Dear colleague,

The number of atomic jumps that one ion sets off in a point thermal spike grows as the $5/3$ power of the energy it releases. Below I derive this law with its prefactor, and then put in numbers for your nitrogen ions in boron nitride.

\textbf{Premises.} An energy $E$ appears as heat at the origin at $t=0$, in an infinite, isotropic medium that is otherwise at absolute temperature $T=0$. The heat capacity per volume $C$ and the thermal diffusivity $D$ are constants, and heat moves by Fourier conduction. The medium has $n$ atoms per volume. Each atom jumps at the rate $\nu\exp(-Q/k_BT)$ set by its local temperature, with attempt rate $\nu$ and barrier $Q$. The jumps do not act back on the temperature. By $N$ I mean the expected number of jumps, summed over all atoms and all times. Note that $D$ describes the spreading of heat, not of atoms.

\textbf{The temperature.} The heat equation is $\partial T/\partial t=D\nabla^2T$, and its solution for the point release is
\begin{equation}
T(r,t)=\frac{E}{C(4\pi Dt)^{3/2}}\exp\left(-\frac{r^2}{4Dt}\right).
\label{eq:T}
\end{equation}
To check it, differentiate with respect to time:
\begin{equation}
\frac{\partial T}{\partial t}=\left(-\frac{3}{2t}+\frac{r^2}{4Dt^2}\right)T .
\end{equation}
The radial Laplacian gives
\begin{equation}
\nabla^2T=\frac{\partial^2T}{\partial r^2}+\frac{2}{r}\frac{\partial T}{\partial r}
=\left(-\frac{3}{2Dt}+\frac{r^2}{4D^2t^2}\right)T ,
\end{equation}
which is the time derivative divided by $D$. The Gaussian integrates over space to $(4\pi Dt)^{3/2}$, so the heat content $\int CT\,d^3r$ equals $E$ at every $t>0$. As $t\to0$ the temperature vanishes at each $r>0$, so all of this heat starts at the origin.

\textbf{Counting the jumps.} A volume element $d^3r$ holds $n\,d^3r$ atoms, hence
\begin{equation}
N=n\nu\int_0^\infty dt\int d^3r\,\exp\left(-\frac{Q}{k_BT(r,t)}\right).
\label{eq:N}
\end{equation}
The energy, the heat capacity and the barrier enter through one combination, which has the dimension of a volume:
\begin{equation}
\Theta=\frac{k_BE}{CQ}.
\end{equation}
With it, equation \eqref{eq:T} gives
\begin{equation}
\frac{Q}{k_BT}=\frac{(4\pi Dt)^{3/2}}{\Theta}\exp\left(\frac{r^2}{4Dt}\right).
\end{equation}
Now measure distance in units of the thermal spreading length and replace time by an area:
\begin{equation}
\rho=\frac{r}{\sqrt{4Dt}},\qquad s=4\pi Dt .
\end{equation}
Then $dt=ds/(4\pi D)$. At fixed time, $d^3r=(4Dt)^{3/2}\,4\pi\rho^2d\rho=(s/\pi)^{3/2}\,4\pi\rho^2d\rho$. Equation \eqref{eq:N} becomes
\begin{equation}
N=\frac{n\nu}{4\pi^{5/2}D}\int_0^\infty 4\pi\rho^2d\rho\int_0^\infty ds\,s^{3/2}
\exp\left(-\frac{s^{3/2}e^{\rho^2}}{\Theta}\right).
\label{eq:double}
\end{equation}
The integrand is nowhere negative, so Tonelli's theorem lets me do the $s$ integral first.

\textbf{The time integral.} Write $a=e^{\rho^2}/\Theta$ and substitute $w=as^{3/2}$. Then $s=(w/a)^{2/3}$ and $ds=\frac23a^{-2/3}w^{-1/3}dw$, while $s^{3/2}=w/a$. Therefore
\begin{equation}
\int_0^\infty s^{3/2}e^{-as^{3/2}}ds
=\frac23a^{-5/3}\int_0^\infty w^{2/3}e^{-w}dw
=\frac23\Gamma\left(\frac53\right)\Theta^{5/3}e^{-5\rho^2/3}.
\label{eq:time}
\end{equation}
The power $5/3$ has now appeared, and a Gaussian in $\rho$ remains.

\textbf{The radial integral.} A three-dimensional Gaussian $e^{-b\rho^2}$ integrates to $(\pi/b)^{3/2}$. Here $b=5/3$, so
\begin{equation}
\int_0^\infty4\pi\rho^2e^{-5\rho^2/3}d\rho=\left(\frac{3\pi}{5}\right)^{3/2}.
\label{eq:radial}
\end{equation}
Insert \eqref{eq:time} and \eqref{eq:radial} into \eqref{eq:double}. The factor $\pi^{3/2}$ cancels, and the result is
\begin{equation}
N=A\,\frac{n\nu}{D}\left(\frac{k_BE}{CQ}\right)^{5/3},\qquad
A=\frac{1}{6\pi}\left(\frac35\right)^{3/2}\Gamma\left(\frac53\right).
\label{eq:law}
\end{equation}
Numerically, $A=$ 0.02226. The dimensions agree: $n\nu/D$ is an inverse length to the fifth power, and $\Theta^{5/3}$ is a length to the fifth power.

\textbf{Where the exponent comes from.} You can read the power off the life of the hot zone. The centre cools to $k_BT=Q$ at the time $\tau$ for which $(4\pi D\tau)^{3/2}=\Theta$, that is,
\begin{equation}
\tau=\frac{\Theta^{2/3}}{4\pi D}.
\end{equation}
Before that, the surface on which $k_BT=Q$ has a radius $R$ given by
\begin{equation}
R^2=4Dt\ln\left[\left(\frac{\tau}{t}\right)^{3/2}\right]=6Dt\ln\frac{\tau}{t}.
\end{equation}
The derivative of $t\ln(\tau/t)$ is $\ln(\tau/t)-1$, so $R$ is largest at $t=\tau/e$. There $R^2=6D\tau/e=3\Theta^{2/3}/(2\pi e)$, and the largest hot volume is
\begin{equation}
V_{\rm hot}=\frac{4\pi}{3}\left(\frac{3}{2\pi e}\right)^{3/2}\Theta .
\label{eq:hot}
\end{equation}
The hot volume thus grows as $E$ and its lifetime as $E^{2/3}$. Their product carries the power $5/3$.

The Arrhenius form is not needed for this exponent. Let the jump rate be $\nu f(Q/k_BT)$, with any non-negative function $f$ for which the integral below converges. The same substitution, now with $w=Q/k_BT$, replaces the gamma function in \eqref{eq:law}:
\begin{equation}
\Gamma\left(\frac53\right)\;\longrightarrow\;\int_0^\infty w^{2/3}f(w)\,dw .
\end{equation}
The rate law changes the prefactor and leaves the power of $E$ as it was. For example, if atoms jump at the rate $\nu$ wherever $k_BT>Q$ and not at all elsewhere, the integral runs from 0 to 1 and equals $3/5$.

\textbf{When the jumps happen.} The mean time of a jump follows from one more factor $t=s/(4\pi D)$ under the integral. The time integral then contains $s^{5/2}$ and gives $\frac23\Gamma(7/3)a^{-7/3}$. The radial integral gives $(3\pi/7)^{3/2}$. Dividing by the corresponding factors of $N$, I obtain
\begin{equation}
\langle t\rangle=\left(\frac57\right)^{3/2}\frac{\Gamma(7/3)}{\Gamma(5/3)}\,\tau .
\label{eq:mean}
\end{equation}

\textbf{Two consequences for a growing film.} First, compare one ion of energy $E$ with $m$ ions of energy $E/m$, each arriving after the medium has returned to $T=0$. The $m$ ions together produce
\begin{equation}
m\,N(E/m)=m^{-2/3}N(E)
\end{equation}
jumps. At equal total energy, fewer and more energetic ions therefore cause more jumps.

Second, suppose the heat is released on a flat surface through which no heat escapes, and that $n$, $\nu$ and $Q$ are the same up to that surface. Take the infinite-medium solution for an energy $2E$. By symmetry it has no heat flux through a plane containing the origin, and each half holds the energy $E$. One half is therefore the solution sought. It contains half of the jumps:
\begin{equation}
N_{\rm surf}(E)=\frac12N(2E)=2^{2/3}N(E).
\label{eq:surf}
\end{equation}
The material on one side is missing, but the remaining side is twice as hot at each point and time, and the count rises.

\textbf{Your ions.} Take a nitrogen ion of 200 eV entering a model boron nitride film, and let all of its kinetic energy become heat at one point. The ion then enters through $E$ alone. The film parameters are assumed, so the results belong to the model: atomic density $n=$ 150 nm$^{-3}$, thermal diffusivity $D=$ 0.2 nm$^2$/ps, barrier $Q=$ 1 eV and attempt rate $\nu=$ 10 ps$^{-1}$. For the heat capacity I assume the classical harmonic value $C=3nk_B$ at all temperatures. Then $\Theta=E/(3nQ)$, and \eqref{eq:law} reduces to
\begin{equation}
N=A\,\frac{\nu}{Dn^{2/3}}\left(\frac{E}{3Q}\right)^{5/3}.
\end{equation}

The volume $\Theta$ is 0.444 nm$^3$, and the centre cools to $k_BT=Q$ after $\tau=$ 0.232 ps. At its largest, the zone with $k_BT>Q$ contains $nV_{\rm hot}=$ 20.6 atoms. The mean jump time from \eqref{eq:mean} is 0.184 ps, which is longer than one attempt period $1/\nu$.

The number of jumps per ion is $N=$ 43.2 for a release deep inside the film, and $N_{\rm surf}=$ 68.6 for a release at its insulated surface. If you halve the ion energy and double the number of ions, the deep release yields 27.2 jumps per pair of ions, against 43.2 for the single ion of full energy.

The plot below shows the expected number of jumps against the total energy released, with the film parameters held at $n=$ 150 nm$^{-3}$, $D=$ 0.2 nm$^2$/ps, $Q=$ 1 eV and $\nu=$ 10 ps$^{-1}$; the two ions of half the energy arrive separately, each in a medium at $T=0$. All three curves steepen as the energy grows. At every energy the surface release gives the most jumps and the divided deep release the fewest, and the gaps between the curves widen with $E$.

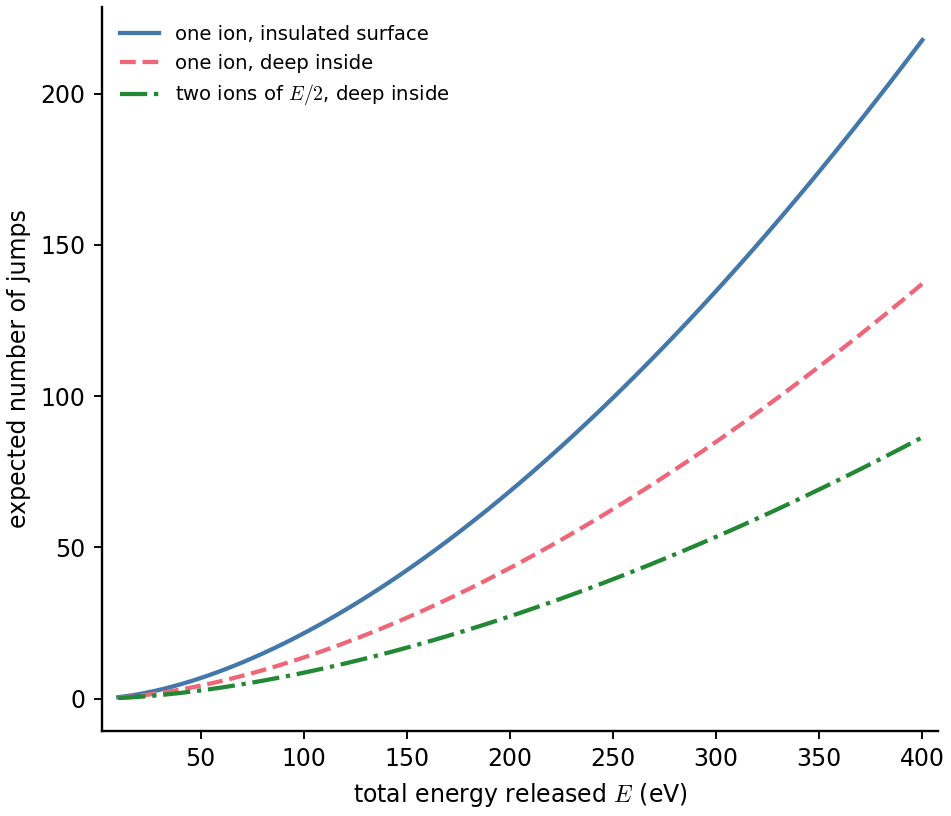

